# Choosing the load resistor for memristive material implication

Two resistive memory cells and one grounded resistor can compute material implication, "p implies q", leaving the result in the second cell. When the second cell starts at logic 0, it must switch on if the first cell is off and stay off if the first cell is on. The load resistor sets how far apart these two cases lie in voltage. This tutorial derives the load that separates them most.

## Circuit and premises

Cell P holds p and cell Q, the target, holds q. Low resistance $R_{\rm on}$ means logic 1 and high resistance $R_{\rm off}$ means logic 0. One terminal of each cell connects to a common node at voltage $V_x$, measured from ground. The other terminal of P is driven at $V_{\rm cond}$ and that of Q at $V_{\rm set}$. The load $R_G$ connects the common node to ground.

The premises are:

1. Before any switching, each cell is ohmic, with resistance $R_{\rm on}$ or $R_{\rm off}$, and $R_{\rm off}>R_{\rm on}>0$.
2. The drivers are ideal voltage sources with $V_{\rm set}>V_{\rm cond}>0$. Wire resistance and capacitive currents are set to zero.
3. The target is initially off.
4. An off target switches on if its voltage $U=V_{\rm set}-V_x$ exceeds a threshold $V_{\rm th}$, and otherwise stays off.

## Step 1: the two node voltages

The currents entering the node through the cells equal the current leaving through the load:

$$\frac{V_{\rm cond}-V_x}{R_P}+\frac{V_{\rm set}-V_x}{R_{\rm off}}=\frac{V_x}{R_G}.$$

Solving for $V_x$ gives

$$V_x=\frac{V_{\rm cond}/R_P+V_{\rm set}/R_{\rm off}}{1/R_P+1/R_{\rm off}+1/R_G}.$$

Let $V_1$ be the node voltage for P on ($R_P=R_{\rm on}$) and $V_0$ that for P off ($R_P=R_{\rm off}$). Define the dimensionless quantities

$$\varepsilon=\frac{R_{\rm on}}{R_{\rm off}},\qquad \sigma=\frac{V_{\rm set}}{V_{\rm cond}},\qquad y=\frac{R_{\rm on}}{R_G}.$$

By the premises, $0<\varepsilon<1$ and $\sigma>1$. Multiplying numerator and denominator by $R_{\rm on}$ gives

$$\frac{V_1}{V_{\rm cond}}=\frac{1+\sigma\varepsilon}{1+\varepsilon+y},\qquad
\frac{V_0}{V_{\rm cond}}=\frac{(1+\sigma)\varepsilon}{2\varepsilon+y}.$$

## Step 2: why the contrast matters

Define the signed contrast $D=V_1-V_0$. The target voltage is $U_0=V_{\rm set}-V_0$ when P is off and $U_1=V_{\rm set}-V_1$ when P is on, so

$$U_0-U_1=D.$$

Correct operation of the target requires $U_1\le V_{\rm th}<U_0$. The contrast is therefore the width of the permitted threshold window. The distances from $V_{\rm th}$ to the two edges add up to $D$, so the smaller distance is at most $D/2$, a value reached at the midpoint.

A negative $D$ would put the target voltages in the wrong order, so the quantity to maximise is $D$ with its sign.

## Step 3: the stationary point

Introduce the positive quantities

$$w=\sqrt{1+\sigma\varepsilon},\qquad u=\sqrt{(1+\sigma)\varepsilon}.$$

They satisfy $w^2-u^2=1-\varepsilon>0$, hence $w>u$. The contrast becomes

$$\frac{D}{V_{\rm cond}}=\frac{w^2}{1+\varepsilon+y}-\frac{u^2}{2\varepsilon+y},$$

and its derivative is

$$\frac{1}{V_{\rm cond}}\frac{dD}{dy}=\frac{u^2}{(2\varepsilon+y)^2}-\frac{w^2}{(1+\varepsilon+y)^2}.$$

All the quantities being squared are positive. The derivative is therefore positive exactly when

$$u(1+\varepsilon+y)>w(2\varepsilon+y),$$

that is, when

$$y<y_*=\frac{u(1+\varepsilon)-2\varepsilon w}{w-u}.$$

To simplify $y_*$, multiply its numerator and denominator by $w+u$. The denominator becomes $1-\varepsilon$, and the numerator becomes

$$uw(1-\varepsilon)+u^2(1+\varepsilon)-2\varepsilon w^2.$$

Substituting the definitions of $u^2$ and $w^2$, the last two terms combine to

$$\varepsilon\left[(1+\sigma)(1+\varepsilon)-2(1+\sigma\varepsilon)\right]=\varepsilon(\sigma-1)(1-\varepsilon).$$

The factor $1-\varepsilon$ cancels, leaving

$$y_*=uw+(\sigma-1)\varepsilon.$$

Since $\sigma>1$, $y_*$ is positive. The contrast rises for $y<y_*$ and falls for $y>y_*$, so this is the unique global maximum over positive loads. The optimum load is

$$\boxed{R_G^*=\frac{R_{\rm on}}{\sqrt{(1+\sigma)\varepsilon(1+\sigma\varepsilon)}+(\sigma-1)\varepsilon}}$$

No approximation in $\varepsilon$ has been made so far.

## Step 4: voltages at the optimum

Insert $y_*$ into the two denominators. Because $u^2=\varepsilon+\sigma\varepsilon$ and $w^2=1+\sigma\varepsilon$,

$$2\varepsilon+y_*=uw+u^2=u(w+u),$$

$$1+\varepsilon+y_*=uw+w^2=w(w+u).$$

The node voltages follow directly:

$$V_1^*=V_{\rm cond}\frac{w}{w+u},\qquad V_0^*=V_{\rm cond}\frac{u}{w+u}.$$

Their difference is the greatest contrast,

$$D_{\max}=V_{\rm cond}\frac{w-u}{w+u},$$

and their sum is $V_1^*+V_0^*=V_{\rm cond}$. The midpoint of the threshold window at the optimum is therefore

$$\frac{U_0+U_1}{2}=V_{\rm set}-\frac{V_{\rm cond}}{2},$$

which does not depend on the cell resistances.

## Step 5: the design rule for a large resistance ratio

Now let $\varepsilon\to0$ at fixed $\sigma$, which is the condition $R_{\rm off}\gg R_{\rm on}$. Then $w\to1$, while $u$ is proportional to $\sqrt{\varepsilon}$. The term $(\sigma-1)\varepsilon$ vanishes faster than $u$, so

$$\frac{y_*}{\sqrt{(1+\sigma)\varepsilon}}\to1.$$

Returning to resistances, the leading-order optimum is

$$\boxed{R_G^*\simeq\sqrt{\frac{R_{\rm on}R_{\rm off}}{1+V_{\rm set}/V_{\rm cond}}}}$$

The next term shows how the full optimum departs from this rule:

$$\frac{y_*}{u}=w+\frac{(\sigma-1)\varepsilon}{u}=1+(\sigma-1)\sqrt{\frac{\varepsilon}{1+\sigma}}+O(\varepsilon).$$

For $\sigma>1$ the ratio exceeds 1, since $w>1$ and the second term is positive. The full optimum load is thus smaller than the leading-order value.

## Step 6: the lost contrast

Since $D_{\max}<V_{\rm cond}$ and $D_{\max}\to V_{\rm cond}$ as $\varepsilon\to0$, the contrast is measured against the conditioning voltage. Define the lost contrast as

$$\Lambda=V_{\rm cond}-D_{\max}=V_{\rm cond}\frac{2u}{w+u}.$$

To leading order,

$$\boxed{\Lambda\simeq2V_{\rm cond}\sqrt{\left(1+\frac{V_{\rm set}}{V_{\rm cond}}\right)\frac{R_{\rm on}}{R_{\rm off}}}}$$

The loss has two equal parts. With P on, the node lies below $V_{\rm cond}$ by $V_{\rm cond}-V_1^*$. With P off, the currents through the two off cells lift the node above ground by $V_0^*$. The sum rule of Step 4 makes these parts equal. A smaller load resistor increases the first part and reduces the second; a larger one does the reverse.

At fixed voltages and fixed $R_{\rm on}$, a fourfold increase in $R_{\rm off}$ halves the leading-order loss and doubles the leading-order optimum load.

## Numerical illustration: a model HfO₂ cell pair

Take two model HfO₂ cells with assumed resistances $R_{\rm on}=$ 10 kΩ and $R_{\rm off}=$ 1.0 MΩ. The drive voltages are $V_{\rm set}=$ 1.2 V and $V_{\rm cond}=$ 0.8 V. Thus $\varepsilon=$ 0.0100 and $\sigma=$ 1.50.

The leading-order rule gives $R_G=$ 63.2 kΩ, while the full expression gives $R_G^*=$ 60.9 kΩ. The formulas of Step 1 give the following voltages for four loads:

| Load | $R_G$ (kΩ) | $V_1$ (V) | $V_0$ (V) | $D$ (V) |
|---|---:|---:|---:|---:|
| $R_{\rm on}$ | 10 | 0.404 | 0.0196 | 0.384 |
| Full optimum | 60.9 | 0.691 | 0.109 | 0.583 |
| Leading-order rule | 63.2 | 0.695 | 0.112 | 0.583 |
| $R_{\rm off}$ | 1000 | 0.796 | 0.667 | 0.129 |

Using the leading-order load instead of the full optimum costs 0.018 % of the greatest contrast in this model.

Both node voltages rise with the load, but $V_1$ rises at smaller $R_G$ than $V_0$, so the contrast $D$ passes through a broad maximum at $R_G^*$ and turns negative at very large loads. The curves show $V_1$, $V_0$ and $D$ against $R_G$, with $R_{\rm on}=$ 10 kΩ, $R_{\rm off}=$ 1.0 MΩ, $V_{\rm set}=$ 1.2 V and $V_{\rm cond}=$ 0.8 V held fixed.

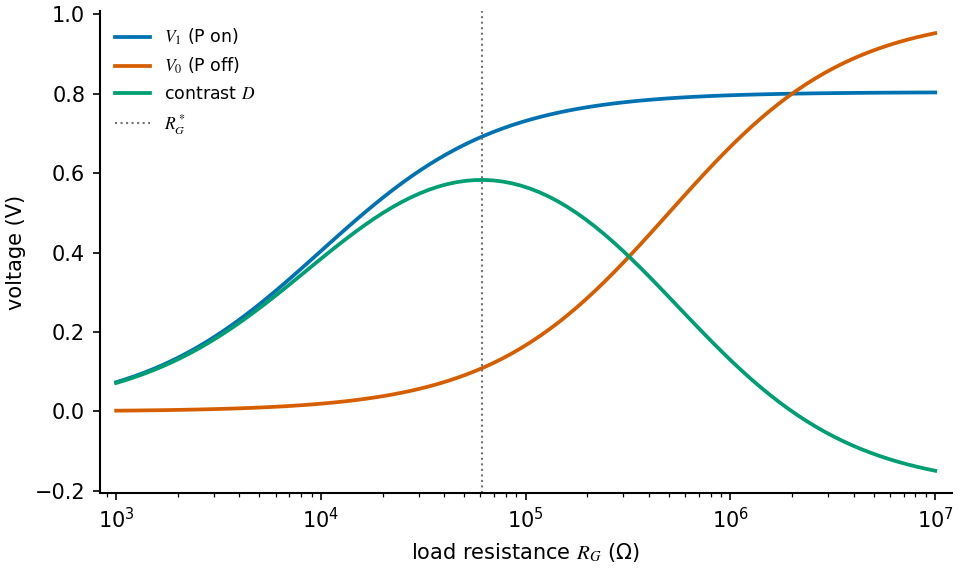

At the full optimum, the target sees 1.09 V when P is off and 0.509 V when P is on. The threshold must lie between these values, and the midpoint is 0.800 V. The lost contrast is 0.217 V; its leading-order estimate is 0.253 V.